# Why does the self-aligning force of a molten solder stripe level off?

**Question.** A laser bar rests on a molten Au-Sn stripe. The pads on the bar and on the submount are equal rectangles, 10 mm long and 1 mm wide, and spacers hold the gap at 10 µm. For the melt I use an assumed surface tension of 0.6 N/m. A spring pushes the bar sideways, normal to the long edges, with 9 mN.

I treated the liquid as a spring whose force is proportional to the offset $d$. Then I found the formula

$$F=\frac{2\gamma l\,d}{\sqrt{h^2+d^2}},$$

which never exceeds $2\gamma l$. The liquid sides get longer and longer as the bar moves, so why doesn't the force keep growing? Is there a model small enough to solve by hand that gives this formula exactly? And where does my bar come to rest?

---

**Answer.** The sides get longer, but a liquid surface pulls with the same force per unit edge length however long it is. The offset merely turns that pull towards the horizontal. A model with one movable point on each side shows this exactly.

## Premises

Let $l$ be the length of the long edges, $w$ the pad width, $h$ the fixed gap and $d\ge 0$ the offset of the upper pad. $F$ denotes the magnitude of the restoring force, which points against the offset.

- The surface tension $\gamma$ is constant, and gravity inside the liquid is left out.
- The liquid stays pinned to the long pad edges.
- Two planes normal to the stripe close its ends. The liquid meets them at a right angle, so wetting them costs no net energy.
- The spacers fix $h$ and let the bar slide without friction.
- The liquid volume is $V=lwh$, which fills the gap with straight sides at $d=0$.

The numbers below belong to this model with its assumed surface tension.

## The smallest model: two movable points

Look at the cross-section. The lower pad runs from $x=0$ to $x=w$, the upper one from $x=d$ to $x=w+d$. Replace each liquid side by two straight segments that meet at half height. The two meeting points are

$$x_\text{left}=\frac d2+u,\qquad x_\text{right}=w+\frac d2+v .$$

So $u$ and $v$ measure how far each side departs from a straight line. The length of the left side is

$$L(u)=\sqrt{\left(\frac d2+u\right)^2+\frac{h^2}{4}}+\sqrt{\left(\frac d2-u\right)^2+\frac{h^2}{4}},$$

and that of the right side is $L(v)$.

**Volume.** The section is $w$ wide at both pads and $w+v-u$ wide at half height. Its area is therefore

$$A=wh+\frac h2(v-u).$$

The volume $lwh$ requires $v=u$. One degree of freedom is left: both sides bow in the same direction by the same amount.

**Energy.** The surface energy is $E=2\gamma l\,L(u)$. The function $L$ is even in $u$, so $L'(0)=0$. Each square root is strictly convex, so this stationary point is the unique minimum. Its curvature is

$$L''(0)=\frac{4h^2}{(h^2+d^2)^{3/2}}>0 .$$

Hence $u=v=0$. The sides are straight at every offset, and

$$E(d)=2\gamma l\sqrt{h^2+d^2}.$$

**Force.** The restoring force is the slope of this energy:

$$F=\frac{dE}{dd}=\frac{2\gamma l\,d}{\sqrt{h^2+d^2}} .$$

The width $w$ has dropped out, because shearing a rectangle into a parallelogram of the same base and height leaves its area unchanged.

## Does a real curve, with infinitely many points, do better?

Let a side face have any smooth shape $x=x_0+a(y,z)$, with $y$ along the stripe and $z$ upwards. Here $x_0$ is $0$ or $w$, and pinning requires $a(y,0)=0$ and $a(y,h)=d$. Its area is

$$S=\int_0^l\!\!\int_0^h\sqrt{1+a_y^2+a_z^2}\;dz\,dy\;\ge\;\int_0^l\!\!\int_0^h\sqrt{1+a_z^2}\;dz\,dy .$$

Put $m=d/h$. The identity

$$(1+a_z^2)(1+m^2)-(1+m a_z)^2=(a_z-m)^2$$

shows that $\sqrt{1+a_z^2}\ge(1+m a_z)/\sqrt{1+m^2}$. Integrating over $z$ uses only the pinned end values:

$$S\ge l\,\frac{h+md}{\sqrt{1+m^2}}=l\sqrt{h^2+d^2}.$$

The flat face, with $a_y=0$ and $a_z=m$, reaches this bound. Two such faces enclose the required volume $lwh$. The continuous problem therefore has the same minimum energy as the two-point model at every $d$, and hence the same force.

## Why the force saturates

The flat faces have no curvature, so by the Young–Laplace law the liquid has no excess pressure. Each face pulls on its upper pad edge with force $\gamma l$, directed along the face. Let $\theta$ be the acute angle between face and pad, with $\tan\theta=h/d$. The two faces together give

$$F=2\gamma l\cos\theta,\qquad N=2\gamma l\sin\theta,$$

where $N$ is the downward pull that the spacers carry. Thus

$$F^2+N^2=(2\gamma l)^2 .$$

The total pull has fixed magnitude. At $d=0$ it is entirely vertical; as $d$ grows, it tips over. Two limits follow:

- For $d\ll h$, $F\approx(2\gamma l/h)\,d$. This is your linear spring, with stiffness 1200 N/m here.
- For $d\to\infty$ at fixed $h$, $F\to2\gamma l$. Since $d<\sqrt{h^2+d^2}$, the force stays below this limit at every finite offset.

For your stripe the limit is 12 mN. The last column gives the obtuse angle $\pi-\theta$, measured through the liquid at one edge of each pad.

| Offset (µm) | Force (mN) | Linear spring (mN) | Obtuse edge angle (degrees) |
|---:|---:|---:|---:|
| 2 | 2.35 | 2.40 | 101.3 |
| 5 | 5.37 | 6 | 116.6 |
| 10 | 8.49 | 12 | 135.0 |
| 20 | 10.7 | 24 | 153.4 |
| 50 | 11.8 | 60 | 168.7 |

The angles show what pinning demands. By the Gibbs pinning condition, the advancing contact angle on the surface around the pad must be at least $\pi-\theta$, and the receding angle on the pad must be at most $\theta$. Approaching the limit $2\gamma l$ sends these two angles towards $\pi$ and $0$.

## Where your bar comes to rest

Let the spring push with a constant force $Q$. Setting $F=Q$ and solving for the offset gives

$$d_Q=\frac{hQ}{\sqrt{(2\gamma l)^2-Q^2}},\qquad Q<2\gamma l .$$

With $Q=$ 9 mN, the bar rests at an offset of 11.3 µm. The linear spring would predict 7.50 µm, which is too small. At the resting point the obtuse edge angle is 138.6 degrees, so pinning there needs an advancing angle of at least that size on the surround.

The full force bends away from the linear spring and reaches the push $Q$ only at a larger offset. Both forces are plotted against $d$ for $\gamma=$ 0.6 N/m, $l=$ 10 mm and $h=$ 10 µm, with horizontal lines at $Q=$ 9 mN and at the limit $2\gamma l$. The linear spring crosses that limit at $d=h$, while the full force levels off below it.

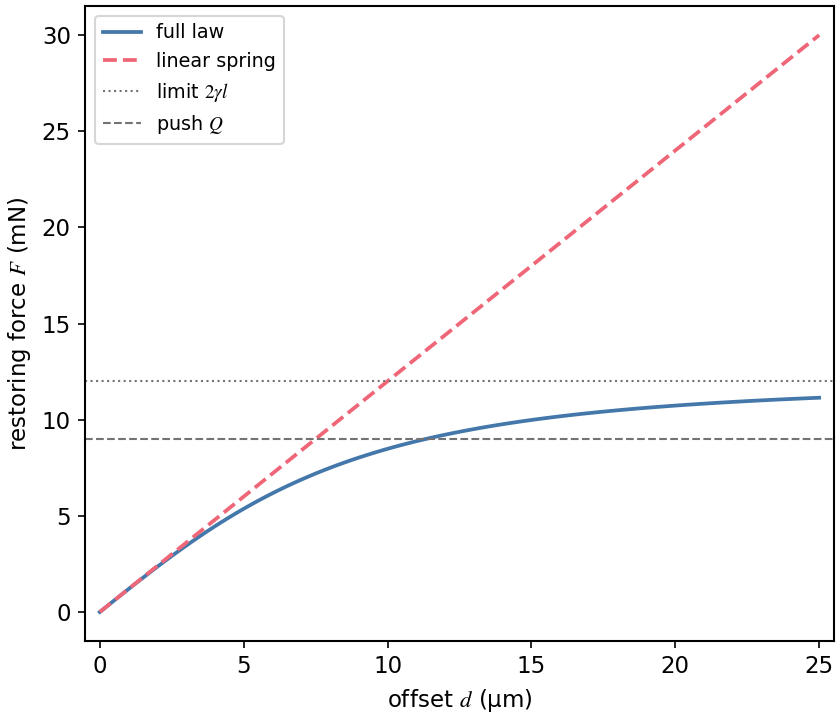

The balance is stable, because the total potential $E(d)-Qd$ has the positive curvature

$$\frac{d^2E}{dd^2}=\frac{2\gamma l\,h^2}{(h^2+d^2)^{3/2}} .$$

The same expression says that the stiffness falls as the offset grows. If $Q\ge2\gamma l$, the potential decreases at every $d$ and there is no resting point.

The liquid surface has stored

$$E(d_Q)-E(0)=2\gamma l\left(\sqrt{h^2+d_Q^2}-h\right),$$

which is 61.4 nJ.

## What the straight sides depend on

The volume premise matters. Suppose the stripe contains an extra volume $lhb$, with $b>0$, while $h$ stays fixed and the section stays the same along the stripe.

**Two points.** The constraint becomes $v-u=2b$. Since $L$ is even and convex, the minimum lies at $v=b$, $u=-b$: both sides bulge outwards. Differentiating $2\gamma l\,L(b)$ twice with respect to $d$ at $d=0$ gives the stiffness

$$k_\text{points}=\frac{2\gamma l}{h}\left(1+\frac{4b^2}{h^2}\right)^{-3/2}.$$

**Continuous sides.** Uniform pressure makes both sides circular arcs of equal radius $R$. Take them as minor arcs with half-angle $\beta$. Their chord, length and segment area are

$$c=2R\sin\beta,\quad s=2R\beta,\quad \Sigma=R^2(\beta-\sin\beta\cos\beta).$$

Differentiation gives $ds=\cos\beta\,dc+d\Sigma/R$. The fixed volume keeps $\Sigma=hb/2$ fixed, and $c=\sqrt{h^2+d^2}$, so

$$F=2\gamma l\,\frac{ds}{dd}=2\gamma l\cos\beta\,\frac{d}{\sqrt{h^2+d^2}} .$$

The stiffness at $d=0$ is $k_\text{arcs}=(2\gamma l/h)\cos\beta_0$, where $\beta_0$ follows from

$$\frac{\beta_0-\sin\beta_0\cos\beta_0}{4\sin^2\beta_0}=\frac{b}{2h}.$$

For an assumed $b=$ 2 µm, the stiffness relative to $2\gamma l/h$ is 0.800 with two points and 0.840 with arcs. The two models now differ, while at $b=0$ they agree exactly. The relative excess volume is $b/w$, here just 0.20 percent: in a wide, thin stripe, a small volume error produces a bulge that is not small compared with the gap.

The bound survives the bulge. Since $\cos\beta<1$ for these arcs, their force is also below $2\gamma l$.

So your spring picture is the small-offset limit. For a pinned stripe of volume $lwh$, the full law is $F=2\gamma l\,d/\sqrt{h^2+d^2}$, and one movable point per side is enough to obtain it exactly.